# Void left by perfectly conformal filling of a re-entrant trench

A long trench is described by its cross-section. Depth $z$ is measured downward from the original wafer surface, and $x$ is measured sideways from the mid-plane. The mouth has width $w$, the flat floor lies at depth $h$, and both walls open downward at an angle $a$ from the vertical, with $0<a<\pi/2$. The right wall is therefore

$$x=\frac w2+z\tan a,\qquad 0\le z\le h .$$

"Perfectly conformal" means that a film of thickness $t$ occupies every point outside the solid whose distance from the original solid surface is at most $t$. Three further premises are used throughout:

- The deposition does not consume or deform the substrate.
- Growth inside the trench stops when the mouth closes.
- The film neither flows nor shrinks afterwards.

The chain finds the film surface beside a wall and around the lip, then the closing thickness, the void profile and the void area. The right half is treated; the left half is its mirror image.

## Problem 1: The film beside a sloping wall

Find the film surface that belongs to the straight part of the right wall, and the depth at which this straight surface begins.

### Solution

The unit vector down the wall is $(\sin a,\cos a)$. The unit normal pointing into the trench is

$$\mathbf n=(-\cos a,\ \sin a).$$

Its second component is positive, so the film grows inward and downward. A wall point at depth $\zeta$ is carried to

$$x=\frac w2+\zeta\tan a-t\cos a,\qquad z=\zeta+t\sin a .$$

Substituting $\zeta=z-t\sin a$ gives

$$x=\frac w2+z\tan a-t\,\frac{\sin^2a+\cos^2a}{\cos a}
=\frac w2+z\tan a-t\sec a .$$

The horizontal thickness of the film is thus $t\sec a$, while its thickness along the normal is $t$. The wall begins at $\zeta=0$, so the straight film surface begins at

$$z=t\sin a .$$

## Problem 2: The film around the lip

Find the film surface above this starting depth and show that it joins the straight part smoothly.

### Solution

The lip is the edge at $(w/2,0)$. The normal to the top surface points straight up, and the normal to the wall is $\mathbf n$. For directions between these two normals, the nearest point of the solid is the lip itself. The film surface there is a circular arc of radius $t$:

$$x=\frac w2-\sqrt{t^2-z^2},\qquad -t\le z\le t\sin a .$$

At $z=t\sin a$ the arc gives $x=w/2-t\cos a$. The straight surface gives

$$\frac w2+t\sin a\tan a-t\sec a
=\frac w2-t\,\frac{1-\sin^2a}{\cos a}
=\frac w2-t\cos a ,$$

so the two positions agree. The slope of the arc is

$$\frac{dx}{dz}=\frac{z}{\sqrt{t^2-z^2}},$$

which equals $\tan a$ at the same depth. This is the slope of the straight part, so the join has no kink.

## Problem 3: The closing thickness

At what film thickness does the trench close, and at what depth? Take $h>(w/2)(1+\sin a)$.

### Solution

The floor carries a film whose surface lies at $z=h-t$. For every $t\le w/2$ the stated condition gives $h-t>t\sin a$, so the floor film stays below the lip arcs and a straight section remains between them.

On the arc, the gap between the two film surfaces is

$$w-2\sqrt{t^2-z^2},$$

which is smallest at $z=0$, where it equals $w-2t$. On the straight section the gap increases with depth, because its slope is $2\tan a>0$. It starts from the value on the arc at the join, which is larger than $w-2t$. The narrowest place is therefore at the level of the original surface, and the trench closes at

$$t_c=\frac w2,\qquad z=0 .$$

Extending the straight film surface up to $z=0$ would give $w-2t\sec a=0$, or $t=(w/2)\cos a$. That is too small a thickness: the straight surface begins at $z=t\sin a$, and the arc takes its place above.

The closing of the mouth between the lip arcs is shown by the gap between the film surfaces, plotted against depth for three film thicknesses at a fixed wall angle $a$ of 30°, with the trench floor below the plotted range. Each curve has its minimum at $z=0$, and this minimum reaches zero at $t=w/2$, while the gap deeper down is still open.

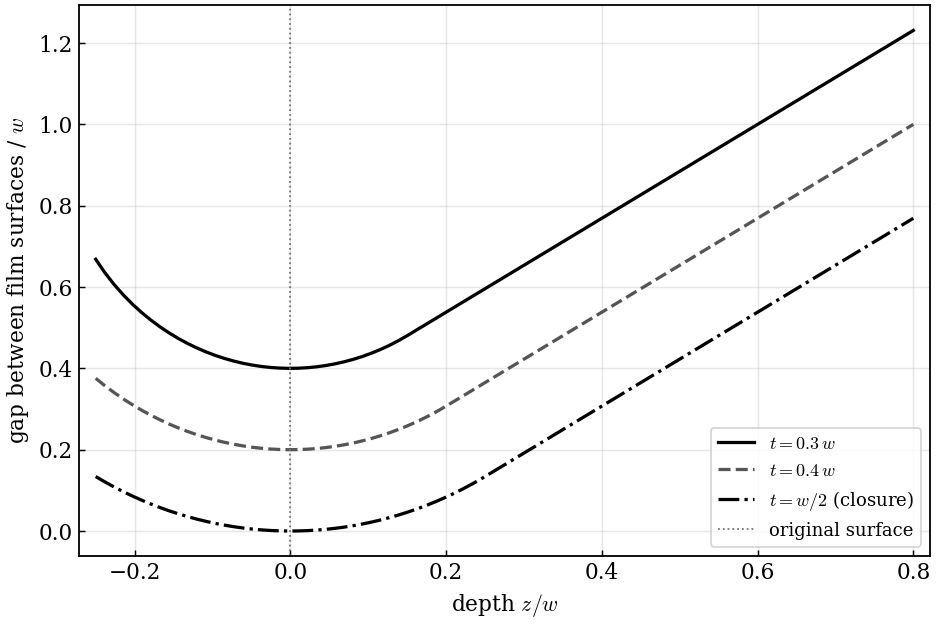

## Problem 4: The void profile

Write down the width $s(z)$ of the sealed void from its tip to its floor.

### Solution

Set $t=w/2$ in the surfaces found above and double the distance from the mid-plane. Between the lip arcs,

$$s(z)=w-\sqrt{w^2-4z^2},\qquad 0\le z\le \frac w2\sin a .$$

Below the lip arcs,

$$\boxed{\,s(z)=2z\tan a-w(\sec a-1),\qquad \frac w2\sin a\le z\le h-\frac w2\,}$$

The lower limit of the void is the film surface on the floor. The void contains the points that are farther than $w/2$ from both wall and floor, so its flanks run straight into this surface and meet it at sharp corners. With the void height $H=h-w/2$, the greatest width is

$$s(H)=2H\tan a-w(\sec a-1).$$

For $a\to0$ the width goes to zero at every depth: vertical walls leave a seam of zero width.

## Problem 5: The void area

Find the cross-sectional area $A$ of the void, and its form for small $a$.

### Solution

Write $r=w/2$. The part between the arcs contributes

$$A_1=2\int_0^{r\sin a}\left(r-\sqrt{r^2-z^2}\right)dz
=r^2\left(2\sin a-a-\sin a\cos a\right),$$

with $a$ in radians. The straight part contributes

$$A_2=\int_{r\sin a}^{H}\left[2z\tan a-2r(\sec a-1)\right]dz$$

$$=\left(H^2-r^2\sin^2a\right)\tan a-2r(\sec a-1)(H-r\sin a).$$

In the sum, the terms in $r^2$ have the factor

$$2\sin a-a-\sin a\cos a-\sin^2a\tan a+2\tan a-2\sin a .$$

Since $\sin a\cos a+\sin^2a\tan a=\tan a$, this factor is $\tan a-a$. Hence

$$A=H^2\tan a-wH(\sec a-1)+\frac{w^2}{4}(\tan a-a).$$

Expanding at fixed $w$ and $H$,

$$A=H^2a-\frac{wH}{2}a^2+O(a^3).$$

To first order the void is a triangle of height $H$ and base $2Ha$. Its area is proportional to the angle and to the square of the void height.

## Problem 6: An oxide-filled isolation trench

An isolation trench with a mouth 50 nm wide and a depth of 300 nm has walls that open downward at 2° from the vertical. It is filled with perfectly conformal SiO₂.

1. Find the closing thickness and the void profile.
2. Find the void area and its share of the original trench cross-section.
3. After filling, the wafer is planarised to a depth of 20 nm below the original surface. How wide is the slot that opens?

### Solution

**1. Closure and profile.** The condition of Problem 3 requires a depth greater than 25.9 nm, which this trench satisfies. It closes when the oxide is 25 nm thick. The lip arcs end at a depth of 0.872 nm, where the void is 0.0305 nm wide. From there the boxed formula applies:

| Depth below the original surface (nm) | Void width (nm) |
|---:|---:|
| 50 | 3.46 |
| 100 | 6.95 |
| 200 | 13.9 |
| 275 (void floor) | 19.2 |

The void is a narrow wedge with its tip at the original surface and its widest part at the bottom. Beneath it lies a floor film of thickness $w/2$.

**2. Area.** The formula of Problem 5 gives a void area of 2630 nm². The original trench cross-section is

$$A_{\rm trench}=\int_0^h(w+2z\tan a)\,dz=wh+h^2\tan a ,$$

which is 1.81 × 10⁴ nm². The void takes up 14.5 percent of it. The first-order estimate $H^2a$ gives 2640 nm², which is larger than the full result by 0.28 percent.

**3. Planarisation.** The tip lies at $z=0$, so removing material down to the original surface just reaches the void. The planarisation depth here is below the lip arcs and above the void floor. The boxed formula at that depth gives a slot 1.37 nm wide.

All these values follow from the trench geometry and the stated premises; no material property of SiO₂ enters them.